# Two predissociation lifetimes and the momentum-gap law

## The readings

**Student:** I have these readings for the dimer (HF)$_2$, made up for the exercise and rounded as data are.

| Excited stretch | Band position (cm$^{-1}$) | Lifetime $\tau$ (ns) |
|---|---|---|
| bonded (b) | 3870 | 1.0 ± 0.1 |
| free (f) | 3930 | 20 ± 2 |

The dissociation energy from the ground level is $D_0/hc$ = 1060 ± 20 cm$^{-1}$. The errors are independent standard deviations. The band positions and the masses, $m_{\rm H}$ = 1.008 amu and $m_{\rm F}$ = 18.998 amu, count as free of error. But the bonded band lies lower, so it has less energy to get rid of and decays faster. What is left to infer?

**Lecturer:** The range of the intermolecular bond, and how strongly each stretch pulls on it. Then we can decide whether a shift of 60 cm$^{-1}$ accounts for a factor of 20. That takes a model, and whatever we infer will belong to the model.

## The model

**Lecturer:** Put the atoms on a line, F–H···F–H, and write $M=m_{\rm H}+m_{\rm F}$. Let $x$ be the displacement from equilibrium of the distance between the two centres of mass, with reduced mass $\mu=M/2$. Let $q_1$ and $q_2$ be the bond extensions of the left and right molecules, each with reduced mass $m=m_{\rm H}m_{\rm F}/M$. A Morse potential

$$V(x)=D\left(e^{-2ax}-2e^{-ax}\right)$$

joins the inner H and F atoms. That contact lengthens by $x-u$, where $u=(m_{\rm F}q_1+m_{\rm H}q_2)/M$. We expand $V(x-u)$ to first order in $u$ and treat the coupling $-uV'(x)$ by the golden rule. The initial state has one stretch quantum and occupies the lowest Morse level. Predissociation is its sole decay, with rate $k=1/\tau$.

**Student:** Then the masses fix both couplings, and there is nothing to fit but $a$.

**Lecturer:** They would if each band belonged to one molecule. I take the stretches to be harmonic normal modes, independent of $x$, with frequencies $\omega_b$ and $\omega_f$ given by the band positions and with an unknown mixing angle $\chi$:

$$q_b=q_1\cos\chi-q_2\sin\chi,\qquad q_f=q_1\sin\chi+q_2\cos\chi .$$

Define $\tan\alpha=m_{\rm H}/m_{\rm F}$ and $G^2=(m_{\rm H}^2+m_{\rm F}^2)/M^2$. Then $u=g_bq_b+g_fq_f$ with $g_b=G\cos(\alpha+\chi)$ and $g_f=G\sin(\alpha+\chi)$, so

$$g_f^2=wG^2,\qquad g_b^2=(1-w)G^2,\qquad w=\sin^2(\alpha+\chi). \tag{1}$$

The total $G^2$ = 0.904 is known, and the free stretch's share $w$ is not. We have two lifetimes for two unknowns, $a$ and $w$.

## The rate

**Student:** You still need the overlap of a bound state with a rapidly oscillating continuum state. Why should that have a closed form?

**Lecturer:** Because one substitution solves both states. Set

$$\varepsilon=\frac{\hbar^2a^2}{2\mu},\qquad D=\varepsilon\left(s+\tfrac12\right)^2,\qquad z=(2s+1)e^{-ax},$$

which defines $s$, taken positive. The Morse Hamiltonian becomes

$$\varepsilon\left[-\left(z\frac{d}{dz}\right)^2+\frac{z^2}{4}-\left(s+\tfrac12\right)z\right].$$

Its bound levels lie at $-\varepsilon(s-n)^2$ for integers $0\le n<s$, so their number $N$ obeys $N-1<s\le N$. The lowest has $D_0=\varepsilon s^2$ and the wave function

$$\phi_0=Az^se^{-z/2},\qquad A^2=\frac{a}{\Gamma(2s)}.$$

The fragments separate with kinetic energy

$$\Delta E=\hbar\omega-D_0-E_{\rm int}=\varepsilon\theta^2,\qquad \theta=\frac{\sqrt{2\mu\,\Delta E}}{\hbar a}.$$

Thus $\theta$ is the recoil momentum in units of $\hbar a$: the momentum gap.

**Student:** What is $E_{\rm int}$ doing there? Molecules confined to a line cannot rotate.

**Lecturer:** It is the energy left inside the fragments. They cannot rotate, and $\hbar\omega_f-D_0$ is less than either stretch quantum, so our model has $E_{\rm int}=0$. I carry it along to cover a channel with the same curve and coupling whose threshold is raised by $E_{\rm int}$.

The continuum state that decays inside the repulsive wall is a Whittaker function, $\phi_\theta=Cz^{-1/2}W_{s+1/2,\,i\theta}(z)$. At large $x$ it becomes a cosine of amplitude $2C\,|\Gamma(2i\theta)/\Gamma(-s+i\theta)|$. Normalisation per unit energy requires the amplitude $\sqrt{2\mu/(\pi\hbar^2a\theta)}$. With $|\Gamma(2i\theta)|^2=\pi/(2\theta\sinh2\pi\theta)$, this gives

$$C^2=\frac{\mu\sinh 2\pi\theta}{\pi^2\hbar^2a}\,|\Gamma(-s+i\theta)|^2 .$$

Now $V'=-a\varepsilon\left[\tfrac12z^2-(s+\tfrac12)z\right]$ and $|dx|=dz/(az)$. We therefore need the Mellin transform of the Whittaker function,

$$\int_0^\infty z^{s+l-3/2}e^{-z/2}\,W_{s+1/2,\,i\theta}(z)\,dz=\frac{|\Gamma(s+l+i\theta)|^2}{\Gamma(l)},$$

for $l=1$ and $l=2$. The recurrence of the gamma function combines the two terms through $\tfrac12[(s+1)^2+\theta^2]-(s+\tfrac12)=\tfrac12(s^2+\theta^2)$. Writing $E=\varepsilon(s^2+\theta^2)=\hbar\omega-E_{\rm int}$, we obtain

$$\langle\phi_\theta|V'|\phi_0\rangle=-\tfrac12\,AC\,E\,|\Gamma(s+1+i\theta)|^2. \tag{2}$$

**Student:** Squared, with $C^2$ included, that has six gamma functions upstairs.

**Lecturer:** The reflection formula removes four:

$$|\Gamma(-s+i\theta)\,\Gamma(s+1+i\theta)|^2=\frac{\pi^2}{\sin^2\pi s+\sinh^2\pi\theta}.$$

The oscillator supplies $|\langle0|q|1\rangle|^2=\hbar/(2m\omega)$, and the golden rule supplies $2\pi/\hbar$. For either mode, $k=g^2K$ with

$$K=\frac{\pi\mu E^2}{4m\hbar^2\omega}\;S\;\frac{|\Gamma(s+1+i\theta)|^2}{\Gamma(2s)},\qquad S=\frac{\sinh2\pi\theta}{\sin^2\pi s+\sinh^2\pi\theta}. \tag{3}$$

## The momentum-gap law

**Student:** I see no exponential decay in that.

**Lecturer:** It is in the remaining gamma function. Raise $\omega$ while holding the well, the masses, $g$ and $E_{\rm int}$ fixed. With $y=e^{-2\pi\theta}$,

$$S=\frac{2(1-y^2)}{1-2y\cos2\pi s+y^2}\to2,$$

and $E^2/(\hbar\omega)$ approaches $\varepsilon\theta^2$ in ratio. Stirling's series gives

$$|\Gamma(s+1+i\theta)|^2=2\pi\,\theta^{2s+1}e^{-\pi\theta}\exp\left[\frac{s(s+1)(2s+1)}{6\theta^2}+O(\theta^{-4})\right].$$

The rate therefore approaches

$$k_\infty=g^2\,\frac{\pi^2\mu\,\varepsilon}{m\hbar\,\Gamma(2s)}\;\theta^{\,p}e^{-\pi\theta},\qquad p=2s+3. \tag{4}$$

This is the momentum-gap law. The number of bound levels sets the power, since $2N+1<p\le2N+3$.

**Student:** Good, then I can fit with (4) and forget the gamma functions.

**Lecturer:** Check its condition first. For $E_{\rm int}=0$ we have $E^2/(\hbar\omega)=\varepsilon\theta^2(1+s^2/\theta^2)$, so

$$\ln\frac{k}{k_\infty}=\frac{B}{\theta^2}+O(\theta^{-4}),\qquad B=s^2+\frac{s(s+1)(2s+1)}{6}.$$

The limiting law needs $\theta^2\gg B$. We do not know $s$ yet, so we fit with (3).

## The inversion

**Student:** Two coupled transcendental equations, then.

**Lecturer:** They reduce to one. For a trial $s$, the reading of $D_0$ fixes

$$a=\frac{\sqrt{2\mu D_0}}{\hbar s},\qquad \theta_j=s\sqrt{\frac{\hbar\omega_j}{D_0}-1},\qquad j=b,f, \tag{5}$$

and hence both $K_j$. Each lifetime then demands $g_j^2=1/(\tau_jK_j)$, and by (1) these must add up to $G^2$:

$$\frac{1}{G^2\tau_bK_b(s)}+\frac{1}{G^2\tau_fK_f(s)}=1. \tag{6}$$

At the root, the second term is $w$. On the integers from 1 to 20 the left side rises at every step. It is 0.769 at $s=6$ and 18.6 at $s=7$. Solving between them gives

- $s$ = 6.08, and so $p$ = 15.2;
- $a$ = 4.12 Å$^{-1}$;
- $w$ = 0.057.

The momentum gaps are $\theta_b$ = 9.90 and $\theta_f$ = 10.01. Since $B$ = 132 exceeds $\theta_b^2$ = 98.1, the condition for (4) is not met. For the bonded stretch, (3) is 3.3 times the limiting law.

**Student:** And my explanation by the band shift?

**Lecturer:** The ratio of lifetimes factorises:

$$\frac{\tau_f}{\tau_b}=\frac{K_b}{K_f}\cdot\frac{1-w}{w}.$$

The first factor contains the whole effect of the shift and equals 1.21. The second equals 16.5. You had the direction right, but the couplings supply the larger factor.

**Student:** At least $w$ now tells me the mixing angle.

**Lecturer:** Up to a twofold choice. Unmixed modes would have $w=\sin^2\alpha$ = 0.0028, so the fit does require mixing. But the rates contain the squares of the couplings, so $\chi=\pm\arcsin\sqrt w-\alpha$. The angles 10.8° and -16.9° give the same lifetimes.

## How the errors carry through

**Student:** The lifetimes are uncertain by 10 percent, and the rate is exponentially sensitive. How can you quote three figures for $a$?

**Lecturer:** When a rate depends steeply on a parameter, a large change in the rate needs a small change in the parameter. To make that quantitative, define

$$\beta_j=-\left(\frac{\partial\ln K_j}{\partial\ln s}\right)_{D_0},\qquad \eta_j=\left(\frac{\partial\ln K_j}{\partial\ln D_0}\right)_{s}.$$

Here $y$ is at most 9.4 × 10⁻²⁸, so we set $S=2$ in the derivatives. The first factor of (3) is fixed because $E=\hbar\omega$. Let $\psi$ be the digamma function and $\Psi_j=\psi(s+1+i\theta_j)$. The logarithm of $|\Gamma(s+1+i\theta_j)|^2$ has derivative $2\,\mathrm{Re}\,\Psi_j$ with respect to $s$ and $-2\,\mathrm{Im}\,\Psi_j$ with respect to $\theta_j$. By (5), $\theta_j$ is proportional to $s$, and $\partial\ln\theta_j/\partial\ln D_0=-\hbar\omega_j/(2\Delta E_j)$. Therefore

$$\beta_j=2\theta_j\,\mathrm{Im}\,\Psi_j+2s\left[\psi(2s)-\mathrm{Re}\,\Psi_j\right],\qquad \eta_j=\frac{\hbar\omega_j}{\Delta E_j}\,\theta_j\,\mathrm{Im}\,\Psi_j .$$

To first order in the errors, $g_j^2=1/(\tau_jK_j)$ gives

$$\delta\ln g_j^2=-\delta\ln\tau_j+\beta_j\,\delta\ln s-\eta_j\,\delta\ln D_0. \tag{7}$$

The sum of the $g_j^2$ cannot change, so the average of (7) with weights $1-w$ for b and $w$ for f vanishes. Denote that average by a bar. Then

$$\delta\ln s=\frac{(1-w)\,\delta\ln\tau_b+w\,\delta\ln\tau_f+\bar\eta\,\delta\ln D_0}{\bar\beta},\qquad \delta\ln a=\tfrac12\,\delta\ln D_0-\delta\ln s .$$

We have $\bar\beta$ = 19.3 and $\bar\eta$ = 13.4. A relative error common to both lifetimes reaches $a$ divided by $\bar\beta$.

**Student:** Does $w$ get the same protection?

**Lecturer:** No. Subtract the two equations (7) and use $\delta\ln(g_f^2/g_b^2)=\delta\ln w/(1-w)$:

$$\frac{\delta\ln w}{1-w}=\delta\ln\tau_b-\delta\ln\tau_f+(\beta_f-\beta_b)\,\delta\ln s-(\eta_f-\eta_b)\,\delta\ln D_0 .$$

The lifetime errors now enter without the divisor $\bar\beta$. These are the coefficients $c_i$ of the three relative errors:

| | $\delta\ln\tau_b$ | $\delta\ln\tau_f$ | $\delta\ln D_0$ |
|---|---|---|---|
| $\delta\ln s$ | 0.049 | 0.003 | 0.697 |
| $\delta\ln a$ | -0.049 | -0.003 | -0.197 |
| $\delta\ln w$ | 0.953 | -0.942 | 0.017 |

For independent relative errors $\sigma_i$, each row has the variance $\sum_ic_i^2\sigma_i^2$. This gives

- $s$ = 6.08 ± 0.09;
- $a$ = 4.12 ± 0.03 Å$^{-1}$, a relative error of 0.61 percent;
- $w$ = 0.057 ± 0.008, a relative error of 13 percent.

Either mixing angle has the error $\sigma_w/[2\sqrt{w(1-w)}]$ = 0.9°, where $\sigma_w$ is the absolute error of $w$.

The covariance of two rows is $\sum_ic_ic_i'\sigma_i^2$, which gives $a$ and $w$ a correlation coefficient of −0.53. It is negative because a longer $\tau_b$ lowers $a$ and raises $w$. The central value of $s$ implies seven bound levels, but $s=6$ lies within two standard deviations, so the readings leave the seventh in doubt.

## What the error bars assume

**Student:** All of that trusts your prefactor, and it trusts that the fragments keep no energy.

**Lecturer:** Vary each premise and solve (6) again. Multiplying both $K_j$ by a common factor acts like multiplying both lifetimes by it. An assumed factor of 2 lowers $a$ by 3.5 percent.

Next keep the original prefactor and couplings, but let both modes decay into a channel with an assumed $E_{\rm int}/hc$ = 2500 cm$^{-1}$. In (5), $\hbar\omega_j$ is replaced by $\hbar\omega_j-E_{\rm int}$. The solution moves to $s$ = 11.5, $a$ = 2.19 Å$^{-1}$ and $w$ = 0.076. The shift in $a$ is more than ten of the standard deviations we just found, and both lifetimes are reproduced again.

The plot below shows the left side of (6) against the trial $s$ for $E_{\rm int}=0$ and for $E_{\rm int}/hc$ = 2500 cm$^{-1}$, with the lifetimes, the band positions and $D_0$ held at your readings. Each curve climbs through many powers of ten, so an error of 10 percent in the lifetimes hardly moves the point where it crosses 1. Raising the threshold displaces the whole curve and carries that crossing from $s$ = 6.08 to $s$ = 11.5.

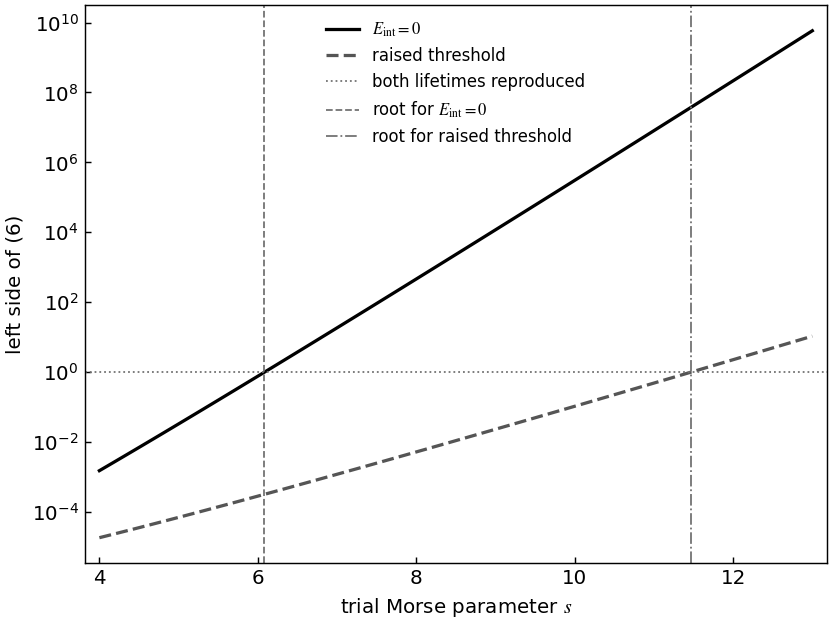

**Student:** So the lifetimes cannot tell a steep wall with fast fragments from a softer wall with slow ones.

**Lecturer:** Correct: they determine $a$ once $E_{\rm int}$ is specified. The two fits do differ in the interval between the lowest two Morse levels,

$$\varepsilon(2s-1)=D_0\,\frac{2s-1}{s^2}.$$

It corresponds to 320 cm$^{-1}$ for $E_{\rm int}=0$ and to 177 cm$^{-1}$ for the raised threshold. The function $(2s-1)/s^2$ has derivative $-2(s-1)/s^3$ and so decreases for $s>1$. A reading of that interval, together with $D_0$, would therefore fix $s$ and $a$ without the lifetimes, and (6) would become an equation for the energy left in the fragments.